Student: The drawing puts our tantalum gun at h = 150 mm above the wafer plane, tilted by 45° and aimed at the wafer centre. That is the flat setting for a rotating wafer. Yet the rotated wafer is thin at r = 75 mm: 140.8 nm there, 150.0 nm in the centre.

Lecturer: Then let us infer where the gun really sits. Here is a second wafer, coated without rotation and read on the line through the centre that points towards the gun:

gun side, r = 75 mm: t₊ = 358.8 nm
centre: t₀ = 200.0 nm
far side, r = 75 mm: t₋ = 94.5 nm

All five thicknesses are made up for this exercise and rounded to a tenth of a nanometre. Each has an independent standard uncertainty u = 0.2 nm. We take h and r as exact. The gun's slide allows offsets s from the rotation axis between 0 and 2h.

Student: What model do you put behind them?

Lecturer: A small Lambertian source, straight flight, complete sticking and uniform film density. The tilt b is measured from the wafer normal, positive when the emission axis leans towards the rotation axis. I write q = s/h, ρ = r/h and T = tan b. The angle φ on the wafer is counted from the gun's side.

The squared distance from source to wafer point is h²(1 + q² + ρ² − 2qρ cos φ). The flux is proportional to the cosine of emission times the cosine of incidence, divided by that squared distance. The two cosines bring in another squared distance below, and the emission cosine carries the factor 1 + qT − ρT cos φ above. Relative to the centre,

F/F₀ = (1 − vρ cos φ) a₀² / (a₀ + ρ² − 2qρ cos φ)²,

with a₀ = 1 + q² and v = T/(1 + qT). This holds where the wafer point lies in front of the source, so that 1 − vρ cos φ > 0.

Student: Before you use that, show me that my flat setting is flat. I don't want to blame the gun for a bad formula.

Lecturer: Fair. Uniform rotation through whole turns averages over φ. For A > B ≥ 0 the mean of 1/(A − B cos φ) is (A² − B²)^(−1/2). Differentiating with respect to A and to B gives

mean of 1/(A − B cos φ)² = A/(A² − B²)^(3/2),
mean of cos φ/(A − B cos φ)² = B/(A² − B²)^(3/2).

Put A = a₀ + ρ² and B = 2qρ. The rotated thickness relative to the centre is

R(ρ) = a₀² (a₀ + ρ² − 2qvρ²) / [(a₀ + ρ²)² − 4q²ρ²]^(3/2).

Expand to first order in ρ². Since 1 − 2qv = (1 − qT)/(1 + qT), we get R = 1 + kρ² + …, where

k = (1 − qT)/[(1 + qT)(1 + q²)] − 3(1 − q²)/(1 + q²)².

Setting k = 0 gives (1 − qT)(1 + q²) = 3(1 − q²)(1 + qT). Collecting the terms in T gives qT(4 − 2q²) = 4q² − 2, so

tan b = (2q² − 1)/[q(2 − q²)].

For a tilt from zero up to, but not including, a right angle, this needs 1/2 ≤ q² < 2.

Student: And aiming at the centre means T = q.

Lecturer: Yes. Insert it: q²(2 − q²) = 2q² − 1, hence q⁴ = 1. With q positive, that leaves s = h and b = 45°. Your drawing does meet the condition.

Student: So the wafer should be flat, and it isn't.

Lecturer: Flat to order r². At q = T = 1 the whole profile collapses to

R = (1 + ρ⁴/4)^(−3/2),

which starts as 1 − 3ρ⁴/8. At your radius that is 0.9770, a loss of 2.3 percent.

Student: My reading gives 0.9387, a loss of 6.1 percent. Could thickness noise make up the rest?

Lecturer: Work it out. If w is the ratio of edge to centre, then δw = (δt_edge − w δt_centre)/t_centre. Its standard uncertainty is (u/t_centre)√(1 + w²) = 0.0018. The gap to the drawing's value is more than ten times that. Within this model, the gun is not where the drawing puts it.

Student: Then solve R = w for the offset and be done.

Lecturer: One ratio, two unknowns, q and T. A shifted gun and a wrongly tilted gun can give the same w. The unrotated wafer gives two ratios, f₊ = t₊/t₀ and f₋ = t₋/t₀. With a₊ = 1 + (q − ρ)² and a₋ = 1 + (q + ρ)², the model says

f₊ a₊² = (1 − ρv) a₀²,
f₋ a₋² = (1 + ρv) a₀².

Add them, and the tilt drops out:

E(q) = f₊ a₊² + f₋ a₋² − 2a₀² = 0.

Student: That is a quartic. Which root do you want?

Lecturer: The one the slide allows, 0 < q < 2. On that interval the largest value of dE/dq is −1.20. It is negative, so E falls throughout and can cross zero once. The crossing is at q = 0.9009, which means

s = 135.1 mm.

The first of the two equations then gives v = (1 − f₊a₊²/a₀²)/ρ = 0.5271. Inverting the definition of v gives T = v/(1 − qv) = 1.004, so

b = 45.1°.

Student: I'm not convinced by the decimals. Although, the far reading is good to 0.21 percent, so the offset should be good to about that.

Lecturer: It isn't, and the equation for E tells you why. Vary the three readings and q together while E stays zero:

δq = −(a₊² δt₊ + a₋² δt₋ − 2a₀² δt₀)/(t₀E′),
E′ = 4[f₊(q − ρ)a₊ + f₋(q + ρ)a₋ − 2qa₀].

At our root E′ = −1.87, while the weights a₊², a₋² and 2a₀² are 1.35, 8.78 and 6.56. An error in f₋ is therefore multiplied by 4.7 on its way into q. For independent readings the squares add:

σ_q = u √(a₊⁴ + a₋⁴ + 4a₀⁴)/(t₀|E′|) = 0.0059.

That is 0.65 percent of q, or 0.9 mm in s. The far reading has the largest weight, so it is the one to repeat first.

Student: And for the tilt you add the error of v on top, again in squares?

Lecturer: No. The error of v contains the error of q, so they are not independent. Carry each reading through to the end before you square anything. From the formula for v,

δv = −[(1 − ρv)/ρ] [δt₊/t₊ − δt₀/t₀ + Λ δq],
Λ = 4(q − ρ)/a₊ − 4q/a₀.

From T = v/(1 − qv),

δT = (δv + v² δq)/(1 − qv)²,
δb = δT/(1 + T²), in radians.

Insert δq from before. Then δb is a linear sum over δt₊, δt₀ and δt₋, and now the squares of its three terms may be added. The result is σ_b = 0.6°.

Student: So the tilt agrees with the drawing within its uncertainty, and the offset doesn't.

Lecturer: Right. The offset is short by 14.9 mm, more than ten times its standard uncertainty. The gun is no longer aimed at the centre, because T differs from q. Its axis meets the wafer plane at a distance hT − s = 15.4 mm beyond the centre, on the far side.

Student: You fitted two unknowns to two ratios. Of course it matches. What would have caught you out?

Lecturer: Your rotated wafer, which I haven't used in the fit. Put the inferred q and v into R(ρ): the model predicts 0.9389, and you read 0.9387. The difference is smaller than the standard uncertainty of your reading. The r² coefficient is now k = −0.144 instead of zero.

Student: Then I'd leave the gun on its bracket and turn it. The flat condition gives me the tilt for any offset in range.

Lecturer: It does. Call that tilt β. At the inferred offset β = 30.2°. Its error follows from differentiating the condition. With tan β = (2q² − 1)/[q(2 − q²)], the derivative simplifies to

dβ/dq = (2q⁴ + q² + 2)/(1 + q⁶),

which is 2.69 here, so σ_β = 0.9°.

Student: So I turn it by Δ = b − β = 14.9°. The uncertainty is the root of σ_b² + σ_β², which is 1.1°.

Lecturer: You've just assumed independence again. Both angles come from the same three readings. If t₋ is read too high, b comes out too large and so does β, and much of the error cancels in Δ. Form δΔ = δb − (dβ/dq) δq, collect the coefficient of each reading, and then add squares. You get σ_Δ = 0.3°, smaller than σ_b and smaller than σ_β.

Student: The difference is known better than either angle?

Lecturer: Yes, for these readings. The turn you need is better determined than the tilt you start from or the tilt you end at.

Student: Then turning it is as good as moving it.

Lecturer: Both remove the r² term, but compare what remains at r = 75 mm. Turn the gun to β at its present offset, and R is 0.9726. Move it out to s = h with b = 45°, and R is 0.9770. Moving it leaves the smaller loss at this radius, and it restores the aim at the centre.

Both repaired profiles stay close to 1 much further out than the present one, and they separate visibly only towards larger r. The curves show R for a rotating wafer at h = 150 mm, with the gun as inferred (s = 135.1 mm, b = 45.1°), turned to β = 30.2° at that same offset, or moved to s = h with b = 45°. The single point is your rotated-wafer reading, which lies on the curve for the inferred gun although it was not used in the fit.

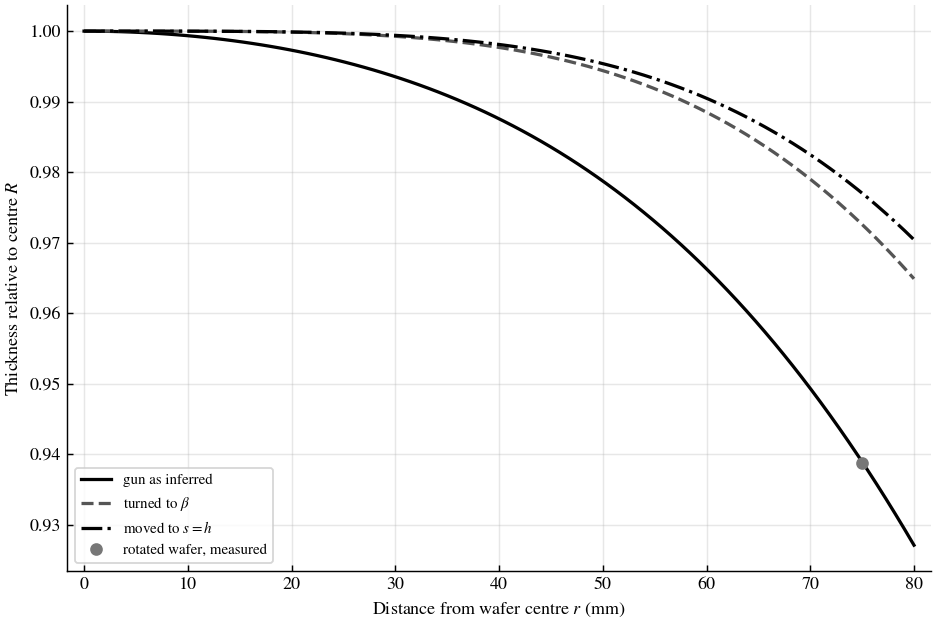

Student: So the answer is an offset of 135.1 ± 0.9 mm and a tilt of 45.1 ± 0.6°. The repair is to slide the gun outwards by 14.9 ± 0.9 mm and leave the tilt alone.